# The local molecular field equation from the Yvon–Born–Green hierarchy

**Student:** The local molecular field (LMF) equation is supposed to let me remove the long-ranged part of a pair potential and put a one-body field in its place. How can a one-body field stand in for a pair force?

**Lecturer:** We ask it to reproduce one thing, the density profile. We shall write the force balance for the system with and without the long-ranged forces and subtract.

The fluid is classical and in grand canonical equilibrium at temperature $T$, with $\beta=1/k_BT$. Its particles feel an external field $\phi$ and a central pair potential $u$:

$$U_N=\sum_{n=1}^{N}\phi(\mathbf r_n)+\sum_{m<n}u(|\mathbf r_m-\mathbf r_n|).\tag{1}$$

Cores and walls may be steep, but they are smooth enough for us to differentiate under the integral sign. The region open to the fluid is connected. Far from the source of the field, $\phi$ vanishes and the fluid is uniform and isotropic, with density $\rho_B$.

## The force balance

**Student:** Equilibrium gives me probabilities. Where does a balance of forces come from?

**Lecturer:** From the gradient of the density. With activity $\zeta$ and grand partition function $\Xi$, the one-body and pair densities are

$$\begin{aligned}\rho(\mathbf r)&=\frac1\Xi\sum_{N\ge1}\frac{\zeta^N}{(N-1)!}\int e^{-\beta U_N}\,d\mathbf r_2\cdots d\mathbf r_N,\\ \rho^{(2)}(\mathbf r,\mathbf r')&=\frac1\Xi\sum_{N\ge2}\frac{\zeta^N}{(N-2)!}\int e^{-\beta U_N}\,d\mathbf r_3\cdots d\mathbf r_N,\end{aligned}\tag{2}$$

with $\mathbf r_1=\mathbf r$ in both lines and $\mathbf r_2=\mathbf r'$ in the second. Throughout, $\nabla$ acts on $\mathbf r$. Applied to the Boltzmann factor, it brings down

$$-\beta\Big[\nabla\phi(\mathbf r)+\sum_{n=2}^N\nabla u(|\mathbf r-\mathbf r_n|)\Big].$$

The $N-1$ pair terms give equal integrals, and their number turns $1/(N-1)!$ into $1/(N-2)!$. Hence

$$-k_BT\,\nabla\rho(\mathbf r)=\rho(\mathbf r)\nabla\phi(\mathbf r)+\int\rho^{(2)}(\mathbf r,\mathbf r')\,\nabla u(|\mathbf r-\mathbf r'|)\,d\mathbf r'.$$

Define $\rho(\mathbf r'|\mathbf r)=\rho^{(2)}(\mathbf r,\mathbf r')/\rho(\mathbf r)$, the density at $\mathbf r'$ given a particle at $\mathbf r$. Dividing by $\rho(\mathbf r)$ where it is nonzero gives

$$-k_BT\,\nabla\ln\rho(\mathbf r)=\nabla\phi(\mathbf r)+\int\rho(\mathbf r'|\mathbf r)\,\nabla u\,d\mathbf r'.\tag{3}$$

A pair potential written without an argument is taken at $|\mathbf r-\mathbf r'|$. This is the first Yvon–Born–Green (YBG) equation. It says that the mean force on a particle at $\mathbf r$ equals $k_BT\,\nabla\ln\rho$.

**Student:** But it is not closed. If I differentiate the pair density in the same way, I get the triplet density, and so on up the hierarchy.

## The mimic system

**Lecturer:** We shall use Eq. (3) twice, so that the unknown conditional densities enter through differences. Split the potential as

$$u(r)=u_0(r)+u_1(r).\tag{4}$$

The part $u_0$ is short-ranged and contains the repulsive core. The part $u_1$ is bounded and varies slowly over the distance between neighbouring particles. For now, $u_1$ and its gradient are integrable over all space.

Introduce a second fluid at the same temperature, the mimic system, with pair potential $u_0$ and an external field $\phi_R$ still to be found. Its quantities carry the subscript $R$. Its activity is the one that gives density $\rho_B$ in zero field. The derivation of Eq. (3) applies to it unchanged:

$$-k_BT\,\nabla\ln\rho_R(\mathbf r)=\nabla\phi_R(\mathbf r)+\int\rho_R(\mathbf r'|\mathbf r)\,\nabla u_0\,d\mathbf r'.\tag{5}$$

We choose $\phi_R$, vanishing in the bulk, so that

$$\rho_R(\mathbf r)=\rho(\mathbf r)\quad\text{at every }\mathbf r.\tag{6}$$

**Student:** Why should such a field exist? And might there be several?

**Lecturer:** Its existence is a premise. Uniqueness follows from Mermin's theorem: at fixed temperature, activity and pair potential, two different external fields cannot give the same equilibrium density.

By Eq. (6), the left sides of Eqs. (3) and (5) are equal. Equate the right sides and insert Eq. (4):

$$\nabla\phi_R=\nabla\phi+\int\big[\rho(\mathbf r'|\mathbf r)-\rho_R(\mathbf r'|\mathbf r)\big]\nabla u_0\,d\mathbf r'+\int\rho(\mathbf r'|\mathbf r)\,\nabla u_1\,d\mathbf r'.$$

In the last integral, add and subtract the unconditional density $\rho(\mathbf r')$, which equals $\rho_R(\mathbf r')$. Then

$$\nabla\phi_R=\nabla\phi+\int\rho_R(\mathbf r')\,\nabla u_1\,d\mathbf r'+\mathbf A+\mathbf B,\tag{7}$$

where

$$\begin{aligned}\mathbf A(\mathbf r)&=\int\big[\rho(\mathbf r'|\mathbf r)-\rho_R(\mathbf r'|\mathbf r)\big]\nabla u_0\,d\mathbf r',\\ \mathbf B(\mathbf r)&=\int\big[\rho(\mathbf r'|\mathbf r)-\rho(\mathbf r')\big]\nabla u_1\,d\mathbf r'.\end{aligned}\tag{8}$$

No term has been dropped so far.

## The closure

**Student:** All the correlations are now in $\mathbf A$ and $\mathbf B$, and I suspect you are about to discard both. Inside a core, $\rho(\mathbf r'|\mathbf r)$ is nothing like $\rho(\mathbf r')$.

**Lecturer:** In $\mathbf B$ that difference is multiplied by the gradient of the slowly varying part. The triangle inequality gives

$$|\mathbf B(\mathbf r)|\le\max_s|u_1'(s)|\;\int\big|\rho(\mathbf r'|\mathbf r)-\rho(\mathbf r')\big|\,d\mathbf r'.\tag{9}$$

The integral belongs to the full system and does not depend on how we split $u$. Provided it is finite, a flatter $u_1$ lowers the bound, however strong the correlations are. Had we replaced the conditional density by $\rho(\mathbf r')$ in the whole of Eq. (3), the corresponding bound would contain the steepest slope of the core.

**Student:** But the core does appear in $\mathbf A$.

**Lecturer:** There it multiplies a different bracket, which compares the two systems with each other, and it does so within the range of $u_0$. The two systems have the same cores and the same one-body density. If they also arrange a particle's neighbours alike within that range, $\mathbf A$ vanishes.

Both terms vanish in a uniform isotropic fluid. There each bracket depends on $|\mathbf r-\mathbf r'|$ alone, while each gradient is odd in $\mathbf r-\mathbf r'$.

**Student:** None of that proves that they vanish next to a wall.

**Lecturer:** It does not. We adopt as a premise that the split has been chosen so that we may set

$$\mathbf A+\mathbf B=0.\tag{10}$$

This closure is the LMF approximation.

With it, every remaining term of Eq. (7) is a gradient, because $\rho_R(\mathbf r')$ does not depend on $\mathbf r$:

$$\nabla\Big[\phi_R-\phi-\int\rho_R(\mathbf r')\,u_1\,d\mathbf r'\Big]=0.$$

On a connected region the bracket is a constant. Far out in the bulk, $\phi$ and $\phi_R$ vanish and the integral tends to $\rho_B\int u_1\,d\mathbf r'$, so the constant is $-\rho_B\int u_1\,d\mathbf r'$. Therefore

$$\boxed{\phi_R(\mathbf r)=\phi(\mathbf r)+\int\big[\rho_R(\mathbf r')-\rho_B\big]\,u_1(|\mathbf r-\mathbf r'|)\,d\mathbf r'.}\tag{11}$$

This is the LMF equation. The integral runs over all space, including the interior of a wall, where $\rho_R=0$. For an attractive tail, $u_1<0$, that interior makes a positive contribution to $\phi_R$. It represents the attraction that a particle loses because there is no fluid inside the wall.

**Student:** That is one equation for two unknown functions. And isn't it just mean-field theory?

**Lecturer:** The second relation is Eq. (2), written for the mimic system, which gives $\rho_R$ from $u_0$ and $\phi_R$. A solution is a field that produces a density which, inserted in Eq. (11), returns the same field. The correlations caused by $u_0$ are kept in that second relation, and the averaging is confined to $u_1$. In the special case $u_0=0$, the second relation becomes $\rho_R=\rho_Be^{-\beta\phi_R}$ and you recover the mean-field theory of a self-consistent Boltzmann distribution.

## Coulomb forces

**Student:** For ions the tail falls as $1/r$. It is not integrable, so your constant diverges.

**Lecturer:** We return to the gradient form and sum over species before integrating. Use SI units, and take non-polarisable ions in vacuum, with charges $q_i$ and pair potentials

$$u_{ij}(r)=w_{ij}(r)+\frac{q_iq_j}{4\pi\varepsilon_0r},$$

where $w_{ij}$ is short-ranged and contains the core. With one length $\sigma$ for all pairs, write

$$\frac1r=v_0(r)+v_1(r),\qquad v_0=\frac{\operatorname{erfc}(r/\sigma)}{r},\qquad v_1=\frac{\operatorname{erf}(r/\sigma)}{r}.\tag{12}$$

The slowly varying part is $u_{1,ij}=q_iq_jv_1/4\pi\varepsilon_0$, and the mimic ions interact through the remainder.

For a mixture, the sum over the other particles in the gradient of $U_N$ separates into one sum for each species. Every integral in Eqs. (3) to (9) thus acquires a sum over $j$. We require Eq. (6) and the closure (10) for each species and obtain

$$\nabla\phi_{R,i}=\nabla\phi_i+\frac{q_i}{4\pi\varepsilon_0}\int\rho^q_R(\mathbf r')\,\nabla v_1\,d\mathbf r',\qquad \rho^q_R=\sum_jq_j\rho_{R,j}.$$

The bulk is neutral, $\sum_jq_j\rho_{B,j}=0$, so the terms that worried you cancel in this sum.

Now write $\phi_i=\phi_i^{\rm w}+q_iV$. Here $\phi_i^{\rm w}$ is a non-electrostatic wall field that vanishes in the bulk, and $V$ is the potential of a fixed external charge density $\rho^q_{\rm ext}$, which need not vanish there. Integration gives $\phi_{R,i}=\phi_i^{\rm w}+q_iV_R$, with

$$V_R(\mathbf r)=V(\mathbf r)+\frac1{4\pi\varepsilon_0}\int\rho_R^q(\mathbf r')\,v_1\,d\mathbf r',\tag{13}$$

up to a constant that we fix by $V_R\to0$ in the bulk. Because $\sigma$ is common to all pairs, one potential serves every species. For infinite planes, such integrals are understood through their gradients, with the lateral integration done first.

**Student:** In what sense is this $v_1$ slowly varying?

**Lecturer:** It is finite at the origin, where it equals $2/(\sqrt\pi\,\sigma)$, and its slope is

$$-v_1'(r)=\frac{f(r/\sigma)}{\sigma^2},\qquad f(x)=\frac{\operatorname{erf}x}{x^2}-\frac{2e^{-x^2}}{\sqrt\pi\,x}.$$

The function $f$ has its maximum, 0.428, at $x$ = 0.968. The bound (9) therefore falls as $\sigma^{-2}$. In exchange, a larger $\sigma$ lengthens the range of the pair forces that the mimic system has to carry.

**Student:** Equation (13) still doesn't look like electrostatics. Where is Poisson's equation?

**Lecturer:** Apply the split (12) to the external charge as well. Its $v_0$ part gives a short-ranged potential $V_0$, and its $v_1$ part joins that of the ions. With $\rho^q_{\rm tot}=\rho^q_{\rm ext}+\rho^q_R$,

$$\begin{aligned}V_R&=V_0+\psi_\sigma,\\ V_0&=\frac1{4\pi\varepsilon_0}\int\rho^q_{\rm ext}(\mathbf r')\,v_0\,d\mathbf r',\qquad \psi_\sigma=\frac1{4\pi\varepsilon_0}\int\rho^q_{\rm tot}(\mathbf r')\,v_1\,d\mathbf r'.\end{aligned}\tag{14}$$

Since $v_1$ is smooth at the origin, its Laplacian contains no delta function:

$$\nabla^2v_1=\frac1r\frac{d^2}{dr^2}\operatorname{erf}\frac r\sigma=-4\pi g(r),\qquad g(r)=\frac{e^{-r^2/\sigma^2}}{\pi^{3/2}\sigma^3}.\tag{15}$$

The Gaussian $g$ integrates to one over space. Taking the Laplacian of $\psi_\sigma$ under the integral gives

$$\boxed{\nabla^2\psi_\sigma(\mathbf r)=-\frac1{\varepsilon_0}\int g(|\mathbf r-\mathbf r'|)\,\rho^q_{\rm tot}(\mathbf r')\,d\mathbf r'.}\tag{16}$$

This is Poisson's equation with the total charge density smoothed by a Gaussian. It governs the long-ranged part of the mimic potential, to which $V_0$ has to be added.

Equation (11) rests on classical equilibrium, central pair forces, a uniform bulk, an integrable $u_1$, the existence of the mimic field and the closure (10). For Eq. (16), integrability is replaced by bulk neutrality, and we have added non-polarisable ions, fixed external charges and a common $\sigma$.

## A planar electrode

**Student:** The mimic ions no longer have long-ranged forces. What makes them screen an electrode completely?

**Lecturer:** The self-consistent field does. Model the electrode as the plane $z=0$, carrying a fixed uniform charge $\Sigma$ per area and exerting no image forces. The wall keeps the ions in $z>0$, and their densities depend on $z$ alone. Integrating $g$ over the two lateral coordinates leaves

$$g_1(z)=\frac{e^{-z^2/\sigma^2}}{\sqrt\pi\,\sigma}.$$

By Eq. (16), a sheet of unit charge per area then produces a field, odd in $z$, equal to $\operatorname{erf}(z/\sigma)/2\varepsilon_0$. Adding the sheets of the electrode and the ions, we find for $E_\sigma=-d\psi_\sigma/dz$

$$E_\sigma(z)=\frac1{2\varepsilon_0}\Big[\Sigma\operatorname{erf}\frac z\sigma+\int_0^\infty\rho^q_R(z')\operatorname{erf}\frac{z-z'}\sigma\,dz'\Big].\tag{17}$$

The field of $V_0$ is the electrode's bare field minus its smoothed field:

$$E_0(z)=\frac{\Sigma}{2\varepsilon_0}\operatorname{erfc}\frac z\sigma,\qquad z>0.\tag{18}$$

Let $\rho_R^q$ be absolutely integrable, with total $Q$ per area. At large $z$, the mimic field $E_R=E_0+E_\sigma$ tends to $(\Sigma+Q)/2\varepsilon_0$. In the uniform bulk, however, the density gradient and the pair integral in Eq. (5) both vanish, so the external force must vanish too. Hence $Q=-\Sigma$.

**Student:** Surely the smoothing changes the voltage across the double layer.

**Lecturer:** The true mean electrostatic field $E(z)=-d\psi/dz$ is given by Eq. (17) with each error function replaced by the sign of its argument. Since $Q=-\Sigma$, it vanishes for $z<0$. The error function is the convolution of the sign function with $g_1$, so

$$E_\sigma(z)=\int_0^\infty g_1(z-z')\,E(z')\,dz'.\tag{19}$$

Integrate over all $z$, with $E$ absolutely integrable, and use the normalisation of $g_1$:

$$\psi_\sigma(-\infty)-\psi_\sigma(\infty)=\int_0^\infty E\,dz=\psi(0)-\psi(\infty)\equiv\Delta\psi.\tag{20}$$

The total drop is preserved, although part of it now lies at $z<0$. What the smoothing suppresses is fine structure: convolution with $g_1$ multiplies a wave $\cos kz$ by $e^{-k^2\sigma^2/4}$.

## Numbers for a model of molten NaCl

**Student:** Then show me what field the mimic ions feel in a layered melt.

**Lecturer:** Represent Na⁺ and Cl⁻ by non-polarisable ions of charge $\pm e$ at $T$ = 1100 K, next to an electrode with $\Sigma$ = 0.05 C/m². For the charge profile shared by the full and mimic systems, assume a damped oscillation,

$$\rho^q_R(z)=-\Sigma\,\frac{a^2+k^2}{k}\,e^{-az}\sin kz,\qquad z>0.\tag{21}$$

Its prefactor makes $Q=-\Sigma$. Take an assumed period $2\pi/k$ = 5 Å, an assumed decay length $1/a$ = 4 Å and an assumed smoothing length $\sigma$ = 5 Å. The results belong to this model. They give the field that the LMF equation assigns to the assumed profile.

Gauss's law, $\varepsilon_0\,dE/dz=\rho_R^q$ with $E(0^+)=\Sigma/\varepsilon_0$, gives

$$E(z)=\frac{\Sigma}{\varepsilon_0}e^{-az}\Big(\cos kz+\frac ak\sin kz\Big),\qquad \Delta\psi=\frac{\Sigma}{\varepsilon_0}\,\frac{2a}{a^2+k^2}.\tag{22}$$

The drop is $\Delta\psi$ = 0.172 V. At the successive extrema of $E$, Eq. (18) and a quadrature of Eq. (19) give the following fields, all in V/nm.

| $z$ (Å) | True field $E$ | Short-ranged $E_0$ | Smoothed $E_\sigma$ | Mimic field $E_R$ |
|---|---|---|---|---|
| $0^+$ | 5.65 | 2.82 | 0.216 | 3.04 |
| 2.5 | −3.02 | 1.35 | 0.102 | 1.46 |
| 5 | 1.62 | 0.444 | 0.0121 | 0.456 |
| 7.50 | −0.866 | 0.0957 | −0.00576 | 0.0899 |

At each of these points, $|E_\sigma|$ is less than a twentieth of $|E|$. An undamped wave of the same period would be multiplied by 5.17 × 10⁻⁵. The true field alternates in sign from row to row, whereas the mimic field stays positive.

The electric field is plotted against $z$ for $\Sigma$ = 0.05 C/m² and $\sigma$ = 5 Å, with the assumed period of 5 Å and decay length of 4 Å. The true field $E$ oscillates with the ionic layers, but little of it survives the smoothing in $E_\sigma$. The mimic field $E_R=E_0+E_\sigma$ therefore stays close to the electrode's short-ranged field $E_0$ and dies away over a distance of order $\sigma$.

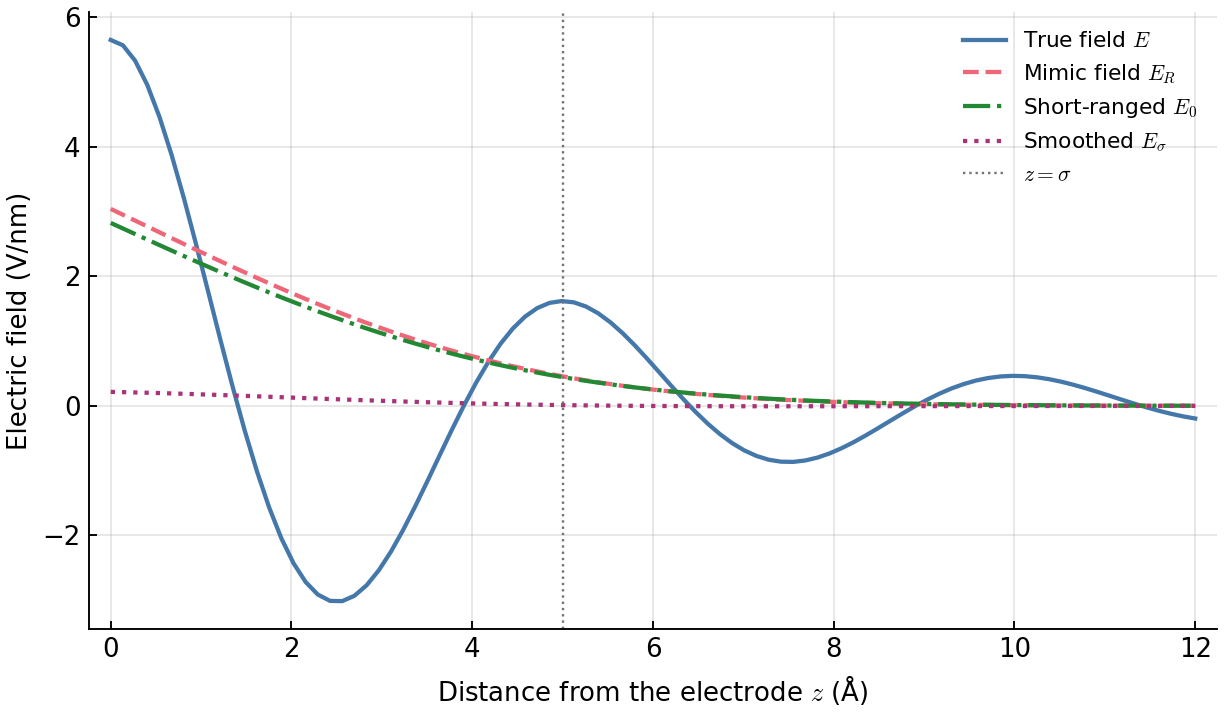

For the potentials at the electrode, measured from the bulk, integrate Eqs. (18) and (19) from $0$ to $\infty$:

$$V_0(0)=\frac{\Sigma\,\sigma}{2\sqrt\pi\,\varepsilon_0},\qquad \psi_\sigma(0)=\frac12\int_0^\infty E(z')\Big(1+\operatorname{erf}\frac{z'}\sigma\Big)dz'.\tag{23}$$

These are 0.797 V and 0.0520 V, so $V_R(0)$ = 0.849 V. The smoothed term contributes 0.549 $k_BT$ to the energy of a Na⁺ ion at the plane, and the opposite amount to that of a Cl⁻ ion.

**Student:** But $V_R(0)$ is larger than $\Delta\psi$, and the mimic field has lost the alternation. Where did the rest go?

**Lecturer:** Into the pair forces of the mimic system. The true mean potential $\psi$ is Eq. (13) with $1/r$ in place of $v_1$, so Eq. (12) gives

$$\psi(\mathbf r)-V_R(\mathbf r)=\frac1{4\pi\varepsilon_0}\int\rho_R^q(\mathbf r')\,v_0\,d\mathbf r'.$$

At the electrode this difference is −0.677 V. It is the mean short-ranged potential of the ionic layers, which the mimic ions generate themselves through $v_0$.